RECURSION METHOD FOR THE LOCAL VIBRATIONAL DENSITY OF STATES

PREMISES AND CONVENTIONS

The atoms of a network vibrate harmonically about a stable equilibrium. With force constants Φ and masses m, the dynamical matrix is

D(iα, jβ) = Φ(iα, jβ) / √(m_i m_j),

where i and j label atoms and α and β Cartesian axes. D is real and symmetric, its eigenvalues λ = ω² are non-negative, and for an infinite network it is bounded. Frequencies ω are angular frequencies.

The starting vector |0⟩ is real and has unit length. It describes a local displacement in mass-weighted coordinates, for example that of one atom along one axis. The eigenvectors of D are |s⟩, with eigenvalues ω_s². The local densities are

ρ(λ) = Σ_s ⟨0|s⟩² δ(λ − ω_s²),  g(ω) = Σ_s ⟨0|s⟩² δ(ω − ω_s), ω > 0.

For an infinite network the sums stand for the spectral measure of D at |0⟩. The total weight of ρ is ⟨0|0⟩ = 1. The moments are μ_k = ∫ λ^k ρ(λ) dλ = ⟨0|D^k|0⟩, and the local Green function is G00(z) = ⟨0|(z − D)⁻¹|0⟩ with Im z > 0.

RESULT

(A) Set b_0 = 0 and generate vectors by

b_{n+1}|n+1⟩ = D|n⟩ − a_n|n⟩ − b_n|n−1⟩,  a_n = ⟨n|D|n⟩,  (1)

where b_{n+1} > 0 is the length of the right-hand side. The vectors are orthonormal, and D is tridiagonal in them.

(B) The Green function is the continued fraction

G00(z) = 1/(z − a_0 − b_1²/(z − a_1 − b_2²/(z − a_2 − …))).  (2)

(C) Cutting the chain after N levels, a_0 to a_{N−1}, reproduces the 2N moments μ_0 to μ_{2N−1}. The cut chain is the N-point Gauss quadrature for the weight ρ.

(D) Let ρ be a density that is positive almost everywhere in one band λ₋ < λ < λ₊ and zero outside. Then

a_n → a = (λ₊ + λ₋)/2,  b_n → b = (λ₊ − λ₋)/4,  (3)

and the tail of the fraction is replaced by the square-root terminator

t(z) = [z − a − √(z − λ₋) √(z − λ₊)] / (2b²),  (4)

with principal square roots.

(E) Where the density is continuous, it follows from

g(ω) = −(2ω/π) Im G00(ω² + i0).  (5)

PROOF

Step 1: the chain.

Suppose |0⟩ to |n⟩ are orthonormal and obey (1) up to that level. Let |r⟩ be the right-hand side of (1).

• The overlap ⟨n|r⟩ = ⟨n|D|n⟩ − a_n vanishes by the definition of a_n.
• For level n−1, relation (1) gives D|n−1⟩ = b_n|n⟩ + a_{n−1}|n−1⟩ + b_{n−1}|n−2⟩. By symmetry of D, ⟨n−1|D|n⟩ = b_n, so ⟨n−1|r⟩ = b_n − b_n = 0.
• For m < n−1, D|m⟩ contains no level above m+1 < n. Hence ⟨m|D|n⟩ = 0 and ⟨m|r⟩ = 0.

Thus |r⟩ is orthogonal to all earlier vectors. If it is not zero, its normalisation gives |n+1⟩, and induction proves (A). If it is zero, the vectors found so far span a space that D maps into itself; the chain ends there and the fraction (2) is finite.

D need not be stored. Let M be the diagonal matrix of masses and F[u] the harmonic force for the displacement u. Since F[u] = −Φu, D v = −M^(−1/2) F[M^(−1/2) v]. One application of the harmonic force therefore supplies D|n⟩, and with it one level.

Step 2: the continued fraction.

Let J be the tridiagonal matrix with diagonal a_0, a_1, … and off-diagonal b_1, b_2, …. Let G_k(z) be the first diagonal element of the inverse of z − J after the first k rows and columns of J have been removed, so that G_0 = G00. These inverses exist because the matrices are bounded and symmetric and Im z > 0.

Solve (z − J)x = e_0, where e_0 has the single entry 1 at level 0. The first row reads

(z − a_0)x_0 − b_1x_1 = 1.

The other rows form the same problem for the shortened chain, with source b_1x_0 at level 1. Hence x_1 = b_1x_0G_1. Inserting this gives x_0 = G_0 = 1/(z − a_0 − b_1²G_1). The argument applies at every level:

G_k = 1/(z − a_k − b_{k+1}² G_{k+1}).  (6)

Repeated use of (6) gives (2).

Step 3: moments and Gauss quadrature.

Let J_N be the leading N × N block of J. Each application of J reaches at most one level further. For p ≤ N−1 the vector J^p e_0 therefore stays within levels 0 to N−1 and equals J_N^p e_0.

Any k ≤ 2N−1 can be written as p + q or p + q + 1 with p, q ≤ N−1. Then μ_k is either the scalar product of J^p e_0 and J^q e_0, or the matrix element of J between them. Both involve levels 0 to N−1 alone, so μ_k = (J_N^k)_00.

The next moment differs. The vector J^N e_0 agrees with J_N^N e_0 on levels 0 to N−1 and has the additional component b_1b_2…b_N on level N. Taking squared lengths gives

μ_{2N} = (J_N^{2N})_00 + (b_1b_2…b_N)².  (7)

Now let θ_j be the eigenvalues of J_N and w_j the squared first components of its normalised eigenvectors. If the first component of an eigenvector were zero, its rows would force the second, then the third and finally all components to vanish. So w_j > 0. The eigenvalues are distinct, because two eigenvectors with a common eigenvalue could be combined into one with zero first component. The spectral form of J_N gives

Σ_j w_j θ_j^k = μ_k for k = 0 to 2N−1,  G00 cut after N levels = Σ_j w_j/(z − θ_j).  (8)

An N-point rule that integrates every polynomial up to degree 2N−1 correctly is the Gauss rule for the weight ρ. This proves (C).

Step 4: the terminator.

Under the one-band premise of (D), Rakhmanov's theorem, shifted and scaled from the interval (−1, 1) to (λ₋, λ₊), gives the limits (3).

In a chain with constant coefficients a and b, removing one level changes nothing. Equation (6) then becomes

t = 1/(z − a − b²t), or b²t² − (z − a)t + 1 = 0.

Its roots are [z − a ± √((z − a)² − 4b²)]/(2b²). A Green function falls off as 1/z at large |z|, which selects the root written in (4). The radicand vanishes at a − 2b = λ₋ and a + 2b = λ₊, in agreement with (3).

Just above the real axis inside the band, √(z − λ₊) becomes i√(λ₊ − λ), so

t(λ + i0) = [λ − a − i√(4b² − (λ − a)²)] / (2b²).  (9)

Keep a_0 to a_{N−1} and b_1 to b_N, and set G_N = t. By Step 3 and (7), μ_0 to μ_{2N} depend on these coefficients alone, so the terminated fraction reproduces all of them.

It also gives a positive density in the band. At λ + i0, the imaginary part of (6) is

Im G_k = b_{k+1}² |G_k|² Im G_{k+1}.

Since Im t < 0 there, every Im G_k down to Im G00 is negative.

Step 5: from G00 to g(ω).

The spectral form is G00(z) = ∫ ρ(λ′)/(z − λ′) dλ′. For ε → 0⁺, −(1/π) Im 1/(λ − λ′ + iε) tends to δ(λ − λ′). Hence ρ(λ) = −(1/π) Im G00(λ + i0). Equal weights in corresponding intervals, g(ω)dω = ρ(λ)dλ with dλ = 2ω dω, give (5). This completes the proof.

ILLUSTRATION: A THREEFOLD ATOM IN A MODEL AMORPHOUS Si NETWORK

The model is an infinite network without closed rings. One atom has three bonds, as at a dangling bond, and every other atom has four. The energy is (K/2) Σ |u_i − u_j|², summed over bonds, with an assumed force constant K = 60 N/m. All atoms have mass m = 28.085 amu. Bond directions do not enter this energy, so the result holds for any disorder of the bond angles. The three Cartesian components separate.

Put κ = K/m. For one component, D has the diagonal element κ times the number of bonds, and −κ between bonded atoms. Start from the threefold atom. Shell n, the set of atoms n bonds away, contains 3ⁿ atoms. The recursion gives

|n⟩ = (−1)ⁿ 3^(−n/2) × (sum of the unit displacements in shell n).

To verify this, apply D. Each atom in shell n has three neighbours in shell n+1, and for n ≥ 1 one in shell n−1. The coupling −κ carries |n⟩ into √3κ|n+1⟩ and √3κ|n−1⟩. Therefore

a_0 = 3κ, a_n = 4κ for n ≥ 1, b_n = √3κ for n ≥ 1.

From level 1 onward the coefficients are constant, so the terminator with a = 4κ and b = √3κ is the true tail. The band edges are λ± = (4 ± 2√3)κ = (√3 ± 1)²κ. With R = √(z − λ₋)√(z − λ₊), equations (4) and (6) give

G00 = 1/(z − 3κ − 3κ²t) = 2/(z − 2κ + R).

Inside the band R = iS, with S² = 12κ² − (λ − 4κ)². The squared modulus of the denominator is (λ − 2κ)² + S² = 4κλ. Equation (5) then yields

g(ω) = S/(πκω) = (1/(πκ)) √(8κ − ω² − 4κ²/ω²).  (10)

The radicand is largest where its derivative with respect to ω², −1 + 4κ²/ω⁴, vanishes. The peak lies at ω = √(2κ) and has the height 2/(π√κ).

In wavenumbers ω/(2πc), the model's band runs from 139 to 520 cm⁻¹. The peak lies at 269 cm⁻¹, where g = 1.77 × 10⁻¹⁴ s.

For comparison, cut the chain after three levels. With y = z/κ, the cut fraction is Q(y)/(κP(y)), where

Q = (y − 4)² − 3,  P = (y − 3)Q − 3(y − 4).

The roots y_j of P give the frequencies ω_j = √(κy_j), and the residues give the weights w_j = Q(y_j)/P′(y_j):

j = 1: 211 cm⁻¹, weight 0.407
j = 2: 357 cm⁻¹, weight 0.442
j = 3: 476 cm⁻¹, weight 0.151

These three lines reproduce μ_0 to μ_5 of the continuous density.

As an application, take the thermal displacement u of the threefold atom along one axis at T = 300 K. In normal coordinates q_s, u = m^(−1/2) Σ_s ⟨0|s⟩q_s. Different modes are uncorrelated, and a quantum harmonic oscillator in thermal equilibrium has ⟨q_s²⟩ = (ħ/2ω_s) coth(ħω_s/2k_BT). Hence

⟨u²⟩ = (ħ/2m) ∫ g(ω) coth(ħω/2k_BT)/ω dω.  (11)

The substitution ω² = κ(4 + 2√3 cos φ), 0 ≤ φ ≤ π, removes the square-root edges:

g(ω)dω → (3/π) sin²φ/(2 + √3 cos φ) dφ.

The terminated fraction gives √⟨u²⟩ = 0.06255 Å. Replacing the integral in (11) by the sum over the three lines gives 0.06152 Å. The three-level value of ⟨u²⟩ is lower by 3.3 percent. Both displacements are results of the model with the assumed K.

At every temperature shown, each further level brings ⟨u²⟩ of the cut chain closer to the value from the terminated fraction. The curves give the relative amount by which chains cut after one, two and three levels fall below that value, with K = 60 N/m and m = 28.085 amu held fixed. For each chain the shortfall grows with temperature.

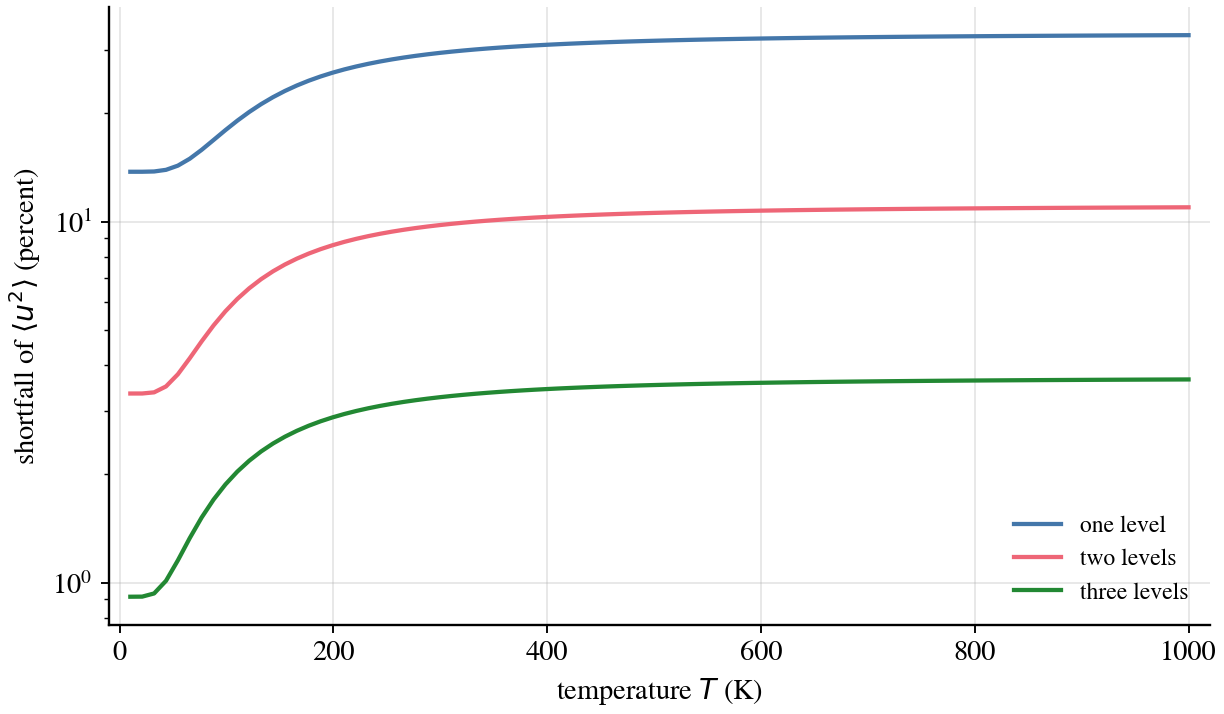

